# Recovering rail permittivity and rail width from a slot-waveguide mode

## Question

I have the printed output of a slab-mode calculation for an air slot between two silicon rails, but not the rail permittivity and rail width that went into it. Can I get both back, and how well?

The slot is 100 nm wide and the vacuum wavelength is 1550 nm. The two rails are identical, with air outside them, and the refractive index of air was assumed to be 1 in the slot and 1 in the cladding. These inputs are exact. The electric field points mainly across the slot.

The readings below were made for this exercise and are rounded to the digits shown. Fields are in a common arbitrary unit.

| Reading | Value | Largest rounding error |
|---|---|---|
| Effective index $N$ | 1.934 | 0.0005 |
| Normal field at the slot wall, air side, $E_s$ | 27.3 | 0.05 |
| Normal field at the slot wall, rail side, $E_r$ | 2.26 | 0.005 |

The normal field is even about the slot centre and has no zero at finite distance.

## Answer

Yes. The field jump gives the permittivity, and the mode equation, solved for the width instead of the index, then gives the width.

### Fields and conventions

Let $x$ run across the slot, with $x=0$ at its centre, and let $z$ be the propagation direction. Nothing depends on $y$. The layers are lossless, isotropic and nonmagnetic, with relative permittivities

- $\varepsilon_s=n_s^2$ in the slot, $|x|<a$;
- $\varepsilon_H=n_H^2$ in the rails, $a<|x|<b$;
- $\varepsilon_c=n_c^2$ in the cladding, $|x|>b$.

The rail width is $w=b-a$. Fields vary as $e^{i(\beta z-\omega t)}$, with $\beta=Nk_0$ and $k_0=2\pi/\lambda$. For the TM mode, with components $H_y$, $E_x$ and $E_z$, Maxwell's equations give in each layer

$$E_x=\frac{\beta}{\omega\varepsilon_0\varepsilon}H_y,\qquad E_z=\frac{i}{\omega\varepsilon_0\varepsilon}\frac{dH_y}{dx},\qquad \frac{d^2H_y}{dx^2}=(\beta^2-k_0^2\varepsilon)H_y .$$

Define the dimensionless constants

$$\kappa=\sqrt{\varepsilon_H-N^2},\qquad \gamma_s=\sqrt{N^2-\varepsilon_s},\qquad \gamma_c=\sqrt{N^2-\varepsilon_c}.$$

The rail wavenumber is $k=k_0\kappa$, and the decay constants are $k_0\gamma_s$ and $k_0\gamma_c$. For $x>0$ the even solution is

$$H_y=\begin{cases}A\cosh(k_0\gamma_s x), & x<a\\ B\cos[k(x-a)-\phi], & a<x<b\\ C\,e^{-k_0\gamma_c(x-b)}, & x>b.\end{cases}$$

### Step 1: the jump gives the permittivity

$H_y$ is continuous at the wall, so $\varepsilon E_x$ is continuous too:

$$\frac{E_s}{E_r}=\frac{\varepsilon_H}{\varepsilon_s}=\frac{n_H^2}{n_s^2}
\quad\Longrightarrow\quad \varepsilon_H=\varepsilon_s\frac{E_s}{E_r}.$$

The readings give $\varepsilon_H=$ 12.08, or $n_H=$ 3.476. This exceeds $N$, so $\kappa$ is real.

### Step 2: the mode equation gives the width

Continuity of $E_z$ means continuity of $(1/\varepsilon)\,dH_y/dx$. Dividing this condition by the continuity of $H_y$ at $x=a$ gives

$$\tan\phi=\frac{\varepsilon_H\gamma_s}{\varepsilon_s\kappa}\tanh q,\qquad q=k_0\gamma_s a .$$

The same division at $x=b$ gives the mode equation

$$\tan(kw-\phi)=\frac{\varepsilon_H\gamma_c}{\varepsilon_c\kappa}\equiv\tan\psi .$$

Take $\phi$ and $\psi$ between $0$ and $\pi/2$. Then $kw=\phi+\psi+m\pi$ with $m=0,1,2,\dots$

The argument of the rail cosine runs from $-\phi$ to $\psi+m\pi$, so the field has $m$ zeros in each rail. Your field has none, hence $m=0$ and

$$w=\frac{\phi+\psi}{k_0\kappa}.$$

For your readings:

- $\kappa=$ 2.888 and $\gamma_s=\gamma_c=$ 1.655;
- $\phi=$ 1.151 rad and $\psi=$ 1.427 rad;
- $w=$ 220.25 nm.

The information about zeros matters: each increase of $m$ by one would add $\pi/k=$ 268.4 nm to the inferred width.

As a check, return to the four continuity conditions, writing the rail field as a sum of $\cos kx$ and $\sin kx$. They are linear in the four amplitudes, so a mode requires their determinant to vanish. With the inferred permittivity and width inserted, its root is $N=$ 1.934, which is the index you started from.

### Step 3: carry the rounding errors through

Let $\delta$ denote the largest rounding error of a reading. To first order, the permittivity error is bounded by

$$\delta\varepsilon_H=\varepsilon_H\left(\frac{\delta E_s}{E_s}+\frac{\delta E_r}{E_r}\right),$$

which is 0.049 here.

For the width, use $d\phi=\tfrac12\sin2\phi\;d\ln(\tan\phi)$ and the same relation for $\psi$. At fixed $N$, $d\kappa/d\varepsilon_H=1/(2\kappa)$, so

$$\frac{\partial w}{\partial\varepsilon_H}=-\frac{w}{2\kappa^2}+\frac{\sin2\phi+\sin2\psi}{2k_0\kappa}\left(\frac1{\varepsilon_H}-\frac1{2\kappa^2}\right).$$

At fixed $\varepsilon_H$, $d\kappa/dN=-N/\kappa$ and $d\gamma_{s,c}/dN=N/\gamma_{s,c}$. The hyperbolic tangent contributes $d\ln(\tanh q)/dq=2/\sinh2q$. Therefore

$$\frac{\partial w}{\partial N}=\frac{wN}{\kappa^2}+\frac{N}{2k_0\kappa}\left[\sin2\phi\left(\frac{1+2q/\sinh2q}{\gamma_s^2}+\frac1{\kappa^2}\right)+\sin2\psi\left(\frac1{\gamma_c^2}+\frac1{\kappa^2}\right)\right].$$

The numerical slopes are

- $\partial w/\partial\varepsilon_H=$ −12.2 nm per unit of permittivity;
- $\partial w/\partial N=$ 113 nm per unit of effective index.

The signs of the three rounding errors are unknown, so the first-order bound allows for the worst combination and adds magnitudes:

$$\delta w=\left|\frac{\partial w}{\partial\varepsilon_H}\right|\delta\varepsilon_H+\left|\frac{\partial w}{\partial N}\right|\delta N .$$

| Source | Contribution to $\delta w$ |
|---|---|
| Rounded fields | 0.60 nm |
| Rounded effective index | 0.06 nm |
| Sum | 0.65 nm |

To test the linear estimate, put the extreme readings into the full width formula. The largest $E_s$, smallest $E_r$ and smallest $N$ give 219.60 nm. The opposite extremes give 220.90 nm. Both shifts agree with $\delta w$ within two percent.

### Result

$$\varepsilon_H=\varepsilon_s\frac{E_s}{E_r},\qquad w=\frac{\phi+\psi}{k_0\kappa}$$

- Rail permittivity: 12.08 ± 0.05
- Rail width: 220.3 ± 0.7 nm

The two errors are linked. Since $\partial w/\partial\varepsilon_H$ is negative here, a field ratio rounded upward makes the permittivity too large and the width too small.

How far can the inferred width move within the rounding limits of the readings? The full width formula is plotted against $\varepsilon_H$ for the effective index as printed and at its two rounding limits, with the slot width fixed at 100 nm and the wavelength at 1550 nm. Between the vertical lines, which mark $\varepsilon_H\pm\delta\varepsilon_H$, each curve falls by about 1.2 nm, while the outer two curves are only about 0.11 nm apart.

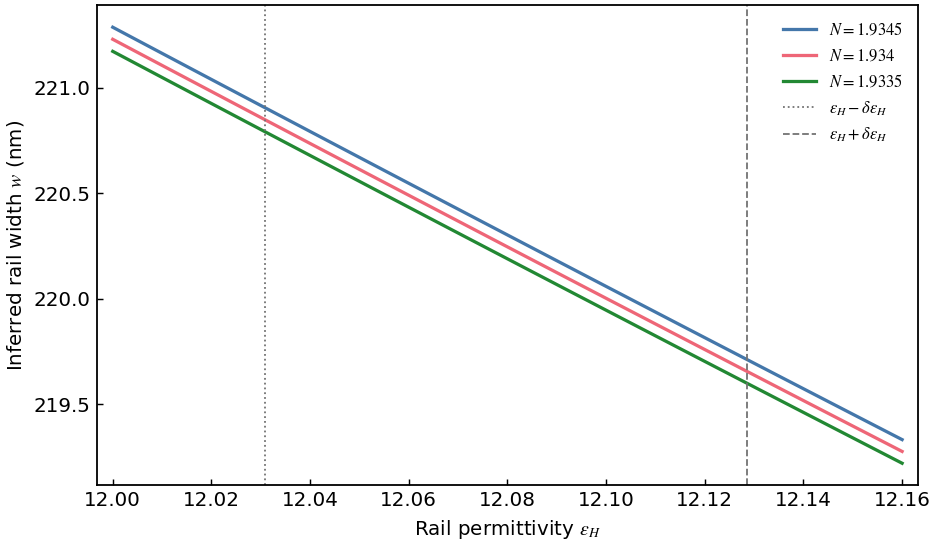

The fields contribute more than five times as much to the width error as the effective index does. If you can rerun the printout, ask for another digit of both fields: with rounding errors ten times smaller there and the same slopes, the width bound falls to 0.12 nm.